# Onset of nucleate boiling in forced flow: the tangency criterion

**Student:** A refrigerant flows through a heated microchannel, and the wall climbs above the saturation temperature. Why doesn't boiling start right there, at $T_w=T_{\mathrm{sat}}$?

**Lecturer:** Because a small bubble needs superheat to exist, and the liquid loses superheat with distance from the wall. Onset is a contest between those two facts. I'll state the premises, and you may attack each one.

1. The liquid is pure and its pressure $p_l$ is uniform. $T_{\mathrm{sat}}$ is the absolute saturation temperature at $p_l$ for a flat interface.
2. Next to the wall, heat crosses a film of liquid by steady conduction, with constant conductivity $k_l$. The flux $q$ is counted per wetted area, positive from wall to liquid.
3. The film has thickness $\delta=k_l/\alpha$, where $\alpha$ is the single-phase heat transfer coefficient defined by $q=\alpha(T_w-T_b)$. Beyond the film the liquid has the bulk temperature $T_b\le T_{\mathrm{sat}}$.
4. Vapour embryos sit on the mouths of wall cavities. An embryo on a mouth of radius $r$ is tested as a hemisphere of radius $r$, so its top is at height $r$. It does not disturb the liquid temperature.
5. An embryo counts as active if the liquid at its top is at least as hot as the temperature at which the hemisphere is in equilibrium.
6. Cavities of all mouth radii are available.
7. Equilibrium is treated to first order in the superheat and in the capillary pressure.

I measure temperatures from saturation: $\theta_w=T_w-T_{\mathrm{sat}}$ for the wall and $\Delta_b=T_{\mathrm{sat}}-T_b\ge 0$ for the bulk subcooling.

## What a small bubble demands

**Student:** Start with the demand, then. Where does the extra temperature come from?

**Lecturer:** From surface tension $\sigma$. Mechanical equilibrium of a spherical interface of radius $r$ requires the Young–Laplace pressure difference

$$p_v-p_l=\frac{2\sigma}{r}.$$

The vapour is therefore at a higher pressure than the liquid. Phase equilibrium also requires equal chemical potentials at the common temperature $T_e$:

$$\mu_v(T_e,p_v)=\mu_l(T_e,p_l).$$

**Student:** I'd put the Clausius–Clapeyron slope in here. But that slope contains $1/\rho_v-1/\rho_l$, and your result will contain $\rho_v$ alone. Aren't you dropping the liquid density?

**Lecturer:** No. The Clausius–Clapeyron slope describes a flat interface, where both phases change pressure together. Here the liquid stays at $p_l$. Use the Gibbs–Duhem relation per unit mass, $d\mu=-s\,dT+v\,dp$, for each phase, starting from the flat-interface state $(T_{\mathrm{sat}},p_l)$, where $\mu_v=\mu_l$. To first order,

$$-s_v(T_e-T_{\mathrm{sat}})+v_v\frac{2\sigma}{r}=-s_l(T_e-T_{\mathrm{sat}}).$$

There is no $v_l$ term, because the liquid pressure has not changed. The entropy difference at saturation is $s_v-s_l=h_{fg}/T_{\mathrm{sat}}$, with $h_{fg}$ the latent heat per mass, and $v_v=1/\rho_v$. Hence

$$T_e-T_{\mathrm{sat}}=\frac{2\sigma T_{\mathrm{sat}}}{\rho_v h_{fg}\,r}=\frac{A}{r},\qquad A\equiv\frac{2\sigma T_{\mathrm{sat}}}{\rho_v h_{fg}}.$$

All properties are taken at saturation at $p_l$. The quantity $A$ has the dimension of temperature times length.

**Student:** And if $\sigma$ changes with temperature?

**Lecturer:** The term $2\sigma/r$ is already first order. A change of $\sigma$ proportional to the superheat would add a second-order term, which premise 7 discards.

## What the liquid offers

**Student:** Now the supply.

**Lecturer:** Steady conduction with constant $k_l$ gives a straight profile. At height $y$ above the wall,

$$T_l(y)-T_{\mathrm{sat}}=\theta_w-\frac{q}{k_l}\,y,\qquad 0\le y\le\delta.$$

At $y=\delta=k_l/\alpha$ this gives $T_w-q/\alpha=T_b$, so it joins the bulk temperature without a jump.

**Student:** Why test the top of the embryo? Its average temperature would be kinder.

**Lecturer:** For $q>0$ the profile falls with $y$, so the top touches the coldest liquid anywhere on the hemisphere. If the top passes, every other point of the interface touches liquid that is at least as hot as $T_e$. An average would permit part of the interface to face liquid colder than $T_e$. Premise 5 chooses the stricter test.

**Student:** A bubble doesn't appear as a finished hemisphere, though. It bulges out of the cavity first. Maybe a flatter cap gets stuck before your test applies.

**Lecturer:** Check it. A spherical cap with base radius $r$ and height $b$ has radius of curvature $(r^2+b^2)/(2b)$. Its required superheat is therefore $2Ab/(r^2+b^2)$. Compare that with the hemisphere:

$$\frac{A}{r}-\frac{2Ab}{r^2+b^2}=\frac{A\,(r-b)^2}{r\,(r^2+b^2)}\ge 0.$$

A cap with $b<r$ demands less superheat, and its top lies in hotter liquid. If the hemisphere passes, every flatter cap on the same mouth passes too.

**Student:** And caps taller than $r$?

**Lecturer:** They are outside the test. Premise 4 makes the hemisphere the deciding shape, and the result is a statement about that shape.

## Where demand and supply touch

**Student:** So I need $T_l(r)\ge T_e(r)$.

**Lecturer:** Yes. With $G\equiv q/k_l$ for the temperature gradient, the condition for a cavity of radius $r\le\delta$ is

$$\theta_w-Gr\ge\frac{A}{r}.$$

Multiply by $r>0$, which keeps the direction of the inequality, and collect terms:

$$Gr^2-\theta_w r+A\le 0.$$

Now complete the square:

$$G\left(r-\frac{\theta_w}{2G}\right)^2\le\frac{\theta_w^2-4GA}{4G}.$$

The left side cannot be negative. A positive radius can satisfy this if and only if $\theta_w>0$ and $\theta_w^2\ge 4GA$. For $\theta_w\le 0$ the original condition fails at once, since its left side is negative and its right side positive.

**Student:** What does the solution look like when the condition holds?

**Lecturer:** It is a window of cavity radii, $r_-\le r\le r_+$, with

$$r_\pm=\frac{\theta_w\pm\sqrt{\theta_w^2-4GA}}{2G}.$$

Cavities smaller than $r_-$ demand too much superheat. Cavities larger than $r_+$ put the tops of their embryos into liquid that is too cold. At the threshold $\theta_w^2=4GA$ the window shrinks to one radius,

$$r_c=\frac{\theta_w}{2G}=\sqrt{\frac{A}{G}}.$$

Because all radii are available, a cavity with this radius is present. Insert $G=q/k_l$ and $A$:

$$\boxed{\,q=\frac{k_l\rho_v h_{fg}\,(T_w-T_{\mathrm{sat}})^2}{8\sigma T_{\mathrm{sat}}}\,},\qquad
\boxed{\,r_c=\sqrt{\frac{2\sigma T_{\mathrm{sat}}k_l}{\rho_v h_{fg}\,q}}\,}.$$

The 8 is the 4 of the discriminant times the 2 of the Young–Laplace law.

**Student:** You promised a tangency. I see a discriminant.

**Lecturer:** They are the same condition. Plot the supply $\theta_w-Gr$ and the demand $A/r$ against $r$. At $r_c$ their slopes are $-G$ and $-A/r_c^2$, which are equal because $r_c^2=A/G$. Their values are equal as well: the supply is $\theta_w-Gr_c=\theta_w/2$, and the demand is $A/r_c=Gr_c=\theta_w/2$. The straight line touches the hyperbola. Half of the wall superheat is lost between the wall and the embryo's top, and the other half balances surface tension.

**Student:** You used the straight profile, but that holds inside the film. What if $r_c$ lies outside?

**Lecturer:** It can't. From $q=\alpha(T_w-T_b)$ we have $G\delta=\theta_w+\Delta_b$. Every radius in the window obeys $Gr\le\theta_w-A/r<\theta_w$, so $r<\delta$. Embryos taller than $\delta$ have their tops in liquid at $T_b\le T_{\mathrm{sat}}$, and they fail. The window therefore contains every active radius.

## Does more flux help or hurt?

**Student:** Now I have a serious objection. Solve $\theta_w^2\ge 4GA$ for the flux and you get

$$q\le\frac{k_l\theta_w^2}{4A}.$$

Boiling is allowed *below* the boxed flux. You have derived that heating prevents boiling!

**Lecturer:** Your inequality is right, and it answers a different question. It holds the wall temperature fixed. At fixed $\theta_w$, a larger flux means a steeper profile and a colder embryo top. In the channel you do not set $q$ and $\theta_w$ independently. Before onset, the flow ties them together:

$$\theta_w=\frac{q}{\alpha}-\Delta_b.$$

Raise the flux at fixed $\alpha$ and $T_b$, and the wall superheat grows linearly in $q$. The superheat needed for activity is

$$\theta_{\mathrm{need}}=2\sqrt{\frac{Aq}{k_l}},$$

which grows as $\sqrt q$. Onset is where the first catches the second.

**Student:** Could they cross more than once?

**Lecturer:** Set $x=\sqrt q$ and form the difference:

$$\theta_w-\theta_{\mathrm{need}}=\frac{x^2}{\alpha}-2\sqrt{\frac{A}{k_l}}\,x-\Delta_b.$$

This is an upward parabola in $x$. The product of its roots is $-\alpha\Delta_b\le 0$, and their sum is $2\alpha\sqrt{A/k_l}>0$. There is therefore exactly one positive root. The difference is negative between $x=0$ and that root, and positive above it. The quadratic formula gives the onset flux

$$q_{\mathrm{on}}=\left(\alpha\sqrt{\frac{A}{k_l}}+\sqrt{\frac{\alpha^2A}{k_l}+\alpha\Delta_b}\right)^2.$$

For $0<q<q_{\mathrm{on}}$ no cavity is active. At $q_{\mathrm{on}}$ the cavity of radius $r_c$ becomes active. So on the path the flow follows, more flux does bring boiling.

**Student:** And if the manufacturer polishes away the cavities of radius $r_c$?

**Lecturer:** Then premise 6 fails, and the required superheat rises. At a given flux, a cavity of radius $r=mr_c$ needs

$$\theta_w=Gr+\frac{A}{r}=\sqrt{GA}\left(m+\frac1m\right).$$

Its minimum over $m>0$ is $2\sqrt{GA}$, at $m=1$, because $m+1/m-2=(m-1)^2/m\ge 0$. If the surface offered just the radius $r_c/2$, the required superheat at that flux would be $5/4$ of the tangency value. The boxed criterion gives the lowest superheat that any set of cavities can achieve under the other premises.

## A cold plate in numbers

**Student:** Put it into a copper microchannel cold plate cooled by R134a.

**Lecturer:** I'll use a model refrigerant in the place of R134a. Its properties and the heat transfer coefficient are assumed round values, so the results belong to the model. No property of copper enters, because $q$ and $T_w$ are specified at the wetted surface.

The operating pressure is set so that $T_{\mathrm{sat}}=$ 303 K, and the bulk subcooling at the chosen position is $\Delta_b=$ 5 K.

| Assumed model parameter | Value |
|---|---|
| Surface tension $\sigma$ | 0.008 N/m |
| Liquid conductivity $k_l$ | 0.08 W/(m K) |
| Vapour density $\rho_v$ | 40 kg/m³ |
| Latent heat $h_{fg}$ | 170 kJ/kg |
| Single-phase coefficient $\alpha$ | 5000 W/(m² K) |

**Student:** First $A$, then the onset flux?

**Lecturer:** Yes. The capillary parameter is $A=2\sigma T_{\mathrm{sat}}/(\rho_vh_{fg})=$ 0.713 K µm. The formula for $q_{\mathrm{on}}$ then gives 3.02 W/cm² of wetted area.

The wall superheat at onset follows from the flow relation: $\theta_w=q_{\mathrm{on}}/\alpha-\Delta_b=$ 1.04 K. The critical cavity radius is $r_c=$ 1.37 µm, inside a film of thickness $\delta=$ 16 µm.

**Student:** Let me check the tangency. The temperature drop from the wall to the embryo's top is $q_{\mathrm{on}}r_c/k_l=$ 0.519 K. The embryo's own demand is $A/r_c=$ 0.519 K. They are equal, and they add up to the wall superheat.

**Lecturer:** Now raise the flux to 1.2 times the onset value, and keep the single-phase relation to see which cavities satisfy the test. The wall superheat becomes 2.24 K, and the single radius opens into a window from $r_-=$ 0.341 µm to $r_+=$ 4.62 µm.

The supply line at onset touches the demand curve at a single radius, $r_c$. The curves show the superheat $A/r$ that an embryo demands and the superheat $\theta_w-Gr$ that the liquid offers at its top, with the model properties, $\alpha=$ 5000 W/(m² K) and $\Delta_b=$ 5 K held fixed. At 1.2 times the onset flux the supply line cuts the demand curve at $r_-$ and $r_+$, and between them it lies above the demand.

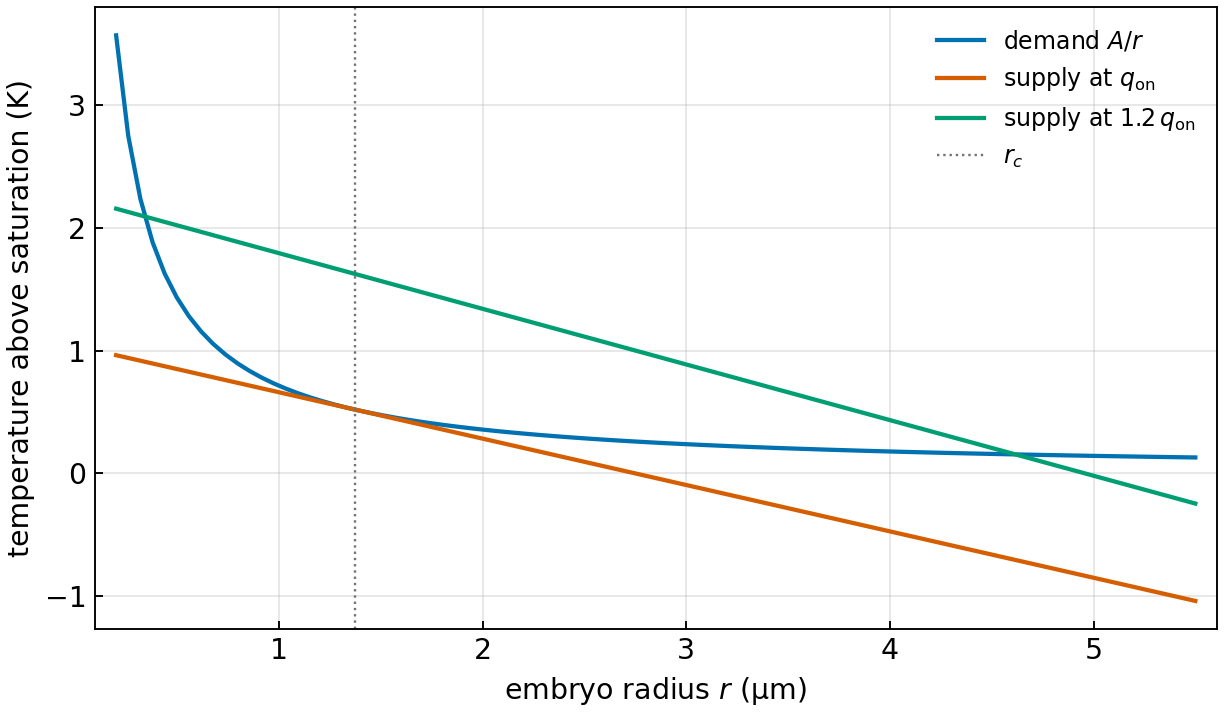

**Student:** So the flux at which boiling starts at the chosen position is the flux at which that window has zero width.

**Lecturer:** Yes. In this model that flux is 3.02 W/cm², with a cavity radius of 1.37 µm.